Separating the electron and hole planes lifts the planar 2s–2p degeneracy, and the two levels respond with different powers of $d$ (Fig. 1). For s states the leading shift is set by the density at contact, $|\psi(0)|^2$, and is linear in $d$. The 2p density vanishes there as $r^2$, leaving a quadratic shift. The 2p triangles follow their asymptote closely up to a few tenths of a nanometre, whereas the 1s circles are already about a quarter below theirs at 0.1 nm. There the linear law is still being approached, with corrections of relative order $(d/a^*)\ln(a^*/d)$. These come from both the tail of the perturbation and the relaxation of the wave function, which the plotted losses cannot separate. Extrapolated, the 1s line would exhaust the binding at $d=a^*/8\approx0.66$ nm; the computed loss there is only about 40%.

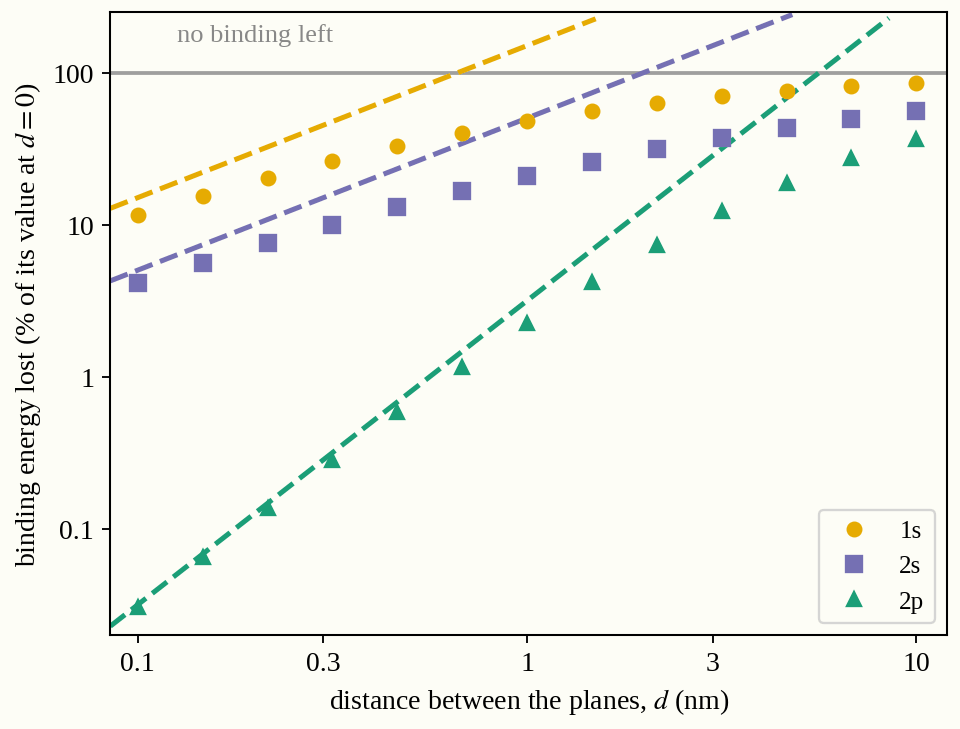

**Figure 1.** Fraction of the binding energy lost by an electron–hole pair confined to two parallel planes of zero thickness, relative to coincident planes. Symbols: numerical solution of the radial effective-mass equation for reduced mass $0.10\,m_e$ and uniform permittivity $\varepsilon=10$ (effective Bohr radius $a^*=5.29$ nm). Dashed lines: leading small-$d$ laws, $8d/a^*$ (1s), $(8/3)d/a^*$ (2s) and $(8/9)(d/a^*)^2$ (2p). Separations below interatomic distances serve only to test these limits.

The logarithmic ordinate hides a maximum in the 2s–2p splitting. Squares and triangles draw steadily together, but both losses refer to the same initial binding, 6.05 meV, so the splitting is proportional to their arithmetic difference. This difference grows from 4 percentage points at 0.1 nm to about 25 near 3 nm (37% against 12%), then falls to 19 at 10 nm. The largest splitting among the computed points is therefore $0.25\times6.05\approx1.5$ meV, at a separation where the 2s loss is already far below its linear law.